# Inferring a linking number from tomography after a quench

## Model and data

Noninteracting, spin-polarized $^{40}$K atoms occupy one state per quasimomentum of a shaken honeycomb lattice. We assume that its Floquet Hamiltonian has the Haldane form, and we treat the stroboscopic time $t$ as continuous. In the sublattice basis, $H=2\pi\hbar\,\mathbf d\cdot\boldsymbol\sigma$ with

$$d_x+id_y=J\left(1+e^{ik_1}+e^{ik_2}\right),\qquad d_z=\Delta-2J'\left[\sin k_1-\sin k_2+\sin(k_2-k_1)\right].$$

Here $k_j=\mathbf k\cdot\mathbf a_j$ for a right-handed pair of primitive vectors at angle $\pi/3$, and $J>0$, $J'$ and $\Delta$ are unknown frequencies. At $t=0$ all atoms sit on one sublattice, with Bloch vector $\mathbf n=\langle\boldsymbol\sigma\rangle=\mathbf e_z$, and $H$ is switched on.

State tomography follows $\mathbf n$ at $\pm Q$, where $Q=(\pi/2,-\pi/2)$. It yields the precession frequency $\nu$ and, after half a period, the vector $(\sin\beta,0,\cos\beta)$ with $0<\beta<2\pi$. The following values are made up for the exercise; their errors are independent standard deviations $\sigma_\nu$ and $\sigma_\beta$.

| Momentum | $\nu$ (Hz) | $\beta$ (rad) |
|---|---|---|
| $+Q$ | 610 ± 10 | 3.00 ± 0.05 |
| $-Q$ | 1030 ± 10 | 1.22 ± 0.05 |

**Problem.** Find $J$, $J'$ and $\Delta$ with their errors, and decide whether the preimages of two Bloch vectors in momentum–time space are linked.

## The Chern number of the state is conserved

With coordinates $(k_1,k_2,t)$ and Berry connection $-i\langle u|\nabla u\rangle$, define

$$B_a=\tfrac12\epsilon_{abc}\,\mathbf n\cdot(\partial_b\mathbf n\times\partial_c\mathbf n),\qquad C[\mathbf n]=\frac1{4\pi}\int B_3\,dk_1dk_2 .$$

The Chern number $C[\mathbf n]$ is the degree of the map $\mathbf k\mapsto\mathbf n$. Unitary evolution under a smooth $H(\mathbf k)$ keeps $\mathbf n$ smooth and of unit length. Its three derivatives are then coplanar, so $\nabla\cdot\mathbf B=3\,\partial_1\mathbf n\cdot(\partial_2\mathbf n\times\partial_3\mathbf n)=0$. Integration over the periodic zone gives $dC/dt=0$. The state keeps its initial value $C=0$, whatever the lower-band Chern number $C_f=C[-\hat{\mathbf d}]$ of the final Hamiltonian.

## The linking number equals $C_f$

Let $\mathbf d\neq0$ throughout the zone. The equation of motion $\dot{\mathbf n}=4\pi\,\mathbf d\times\mathbf n$ gives $\nu=2|\mathbf d|$ and, with $s=2\pi\nu t$,

$$\mathbf n=\hat d_z\hat{\mathbf d}+(\mathbf e_z-\hat d_z\hat{\mathbf d})\cos s+\hat{\mathbf d}\times\mathbf e_z\,\sin s .$$

Replace $t$ by $s$, take $(k_1,k_2,s)$ as right-handed, and consider the first period, $0<s<2\pi$. Since $\mathbf n=\mathbf e_z$ at both ends, the preimage of any other regular value consists of closed curves, which we orient along $\mathbf B$. The linking number $L$ is the signed count of crossings of one preimage through a surface bounded by the other.

Take $-\mathbf e_z$ and $\mathbf n_0\neq\pm\mathbf e_z$ as regular values. At $s=\pi$,

$$\mathbf n=2\hat d_z\hat{\mathbf d}-\mathbf e_z,\qquad B_3=4\hat d_z\,\hat{\mathbf d}\cdot(\partial_1\hat{\mathbf d}\times\partial_2\hat{\mathbf d}).\tag{1}$$

The preimage of $-\mathbf e_z$ is the curve $d_z=0$ in this plane. On it $\mathbf B=2(-\partial_2\hat d_z,\partial_1\hat d_z,0)$, so it bounds the region $d_z<0$ with normal along $+s$.

By (1), the preimage of $\mathbf n_0$ pierces that region where $\hat{\mathbf d}=-(\mathbf n_0+\mathbf e_z)/|\mathbf n_0+\mathbf e_z|$. Each crossing has the sign of $B_3$, opposite to that of the Jacobian of $\hat{\mathbf d}$. The Jacobian signs at the preimages of one point add up to the degree, hence

$$L=-C[\hat{\mathbf d}]=C_f .$$

Moving the two vectors, while keeping them distinct and away from $\mathbf e_z$, preserves $L$ because their preimages cannot meet.

To evaluate $C_f$, count the points with $\hat{\mathbf d}=\mathbf e_z$. The transverse field vanishes at $K_\pm=\pm(2\pi/3,-2\pi/3)$, where $\partial(d_x,d_y)/\partial(k_1,k_2)=\pm\sqrt3J^2/2$ and $d_z=m_\pm=\Delta\mp3\sqrt3J'$. Therefore

$$L=C_f=\tfrac12\left(\operatorname{sgn}m_--\operatorname{sgn}m_+\right).\tag{2}$$

## Inversion and errors

At $\pm Q$ the field is $(X_\pm,0,Z_\pm)$, with $X_\pm=J$ and $Z_\pm=\Delta\mp4J'$. By (1), $\beta$ is twice its polar angle, so

$$X=\frac\nu2\sin\frac\beta2,\qquad Z=\frac\nu2\cos\frac\beta2 .$$

Differentiating and adding the independent contributions gives, to first order in the errors,

$$\sigma_X^2=\tfrac14\left(\sigma_\nu^2\sin^2\tfrac\beta2+Z^2\sigma_\beta^2\right),\qquad \sigma_Z^2=\tfrac14\left(\sigma_\nu^2\cos^2\tfrac\beta2+X^2\sigma_\beta^2\right).$$

| Momentum | $X$ (Hz) | $Z$ (Hz) |
|---|---|---|
| $+Q$ | 304.2 ± 5.0 | 21.6 ± 7.6 |
| $-Q$ | 295.0 ± 10.9 | 422.1 ± 8.4 |

We keep the condition $X_+=X_-$ as a check on the model and do not impose it on $Z_\pm$. The difference, 9.2 ± 12.0 Hz, is within one standard deviation of zero. The inverse-variance weighted mean is $J$ = 302.6 ± 4.6 Hz.

The other parameters are $\Delta=(Z_++Z_-)/2$ and $J'=(Z_--Z_+)/8$. Their errors are $S/2$ and $S/8$, where $S^2=\sigma_{Z_+}^2+\sigma_{Z_-}^2$. Thus $\Delta$ = 221.8 ± 5.7 Hz and $J'$ = 50.1 ± 1.4 Hz.

These two estimates share their data, so we express the masses through the independent $Z_\pm$. With $\kappa=3\sqrt3/8$,

$$m_\pm=(\tfrac12+\kappa)Z_\pm+(\tfrac12-\kappa)Z_\mp,\qquad \sigma_{m_\pm}^2=(\tfrac12+\kappa)^2\sigma_{Z_\pm}^2+(\tfrac12-\kappa)^2\sigma_{Z_\mp}^2 .$$

The results are $m_+$ = -38.3 ± 8.8 Hz and $m_-$ = 482.0 ± 9.8 Hz. Equation (2) gives

$$L=C_f=1,$$

while the state itself has $C=0$.

An error changes this integer when it reverses the sign of a mass. The nearer mass, $m_+$, lies 4.3 standard deviations from zero, and the angle measured at $+Q$ supplies 98% of its variance. Both $Z_\pm$ are positive, so the negative sign of $m_+$ rests on the assumed form of $d_z$ between $Q$ and $K_+$.

The plot below shows $d_z$ along the line $(k_1,k_2)=(q,-q)$ for the central values $\Delta$ = 221.8 Hz and $J'$ = 50.1 Hz, with $Z_\pm$ marked at $q=\pm\pi/2$ and the masses $m_\pm$ at $q=\pm2\pi/3$. The curve dips below zero only in a narrow interval around $K_+$. Neither measured momentum lies in that interval, so the dip is inferred from the Haldane form.

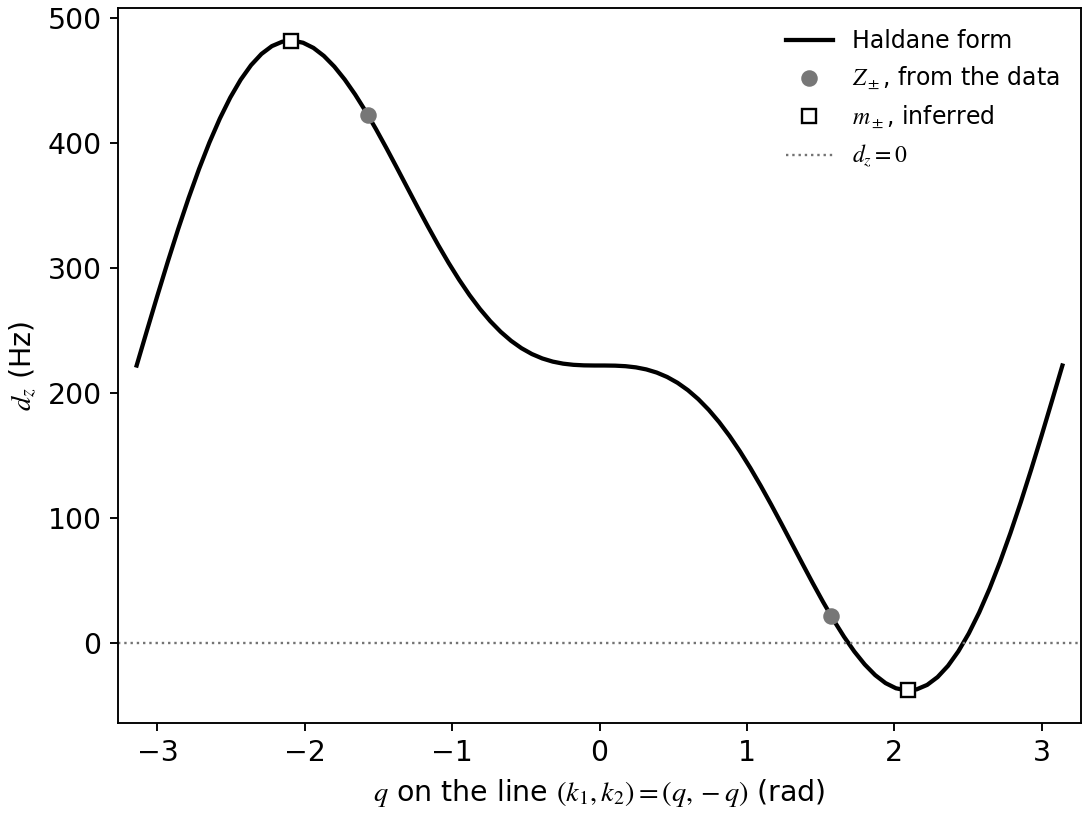

That form makes a testable prediction. On the line $(k_1,k_2)=(q,-q)$,

$$\mathbf d=\big(J(1+2\cos q),\,0,\,\Delta-4J'\sin q\,(1-\cos q)\big),$$

and $\mathbf n$ reaches $-\mathbf e_z$ at the zeros of $d_z$, at $t=1/(4|\mathbf d|)$. For the central parameter values, the preimage of $-\mathbf e_z$ meets this line on either side of $K_+$: at $q$ = 1.69 after 1.07 ms, and at $q$ = 2.47 after 1.46 ms.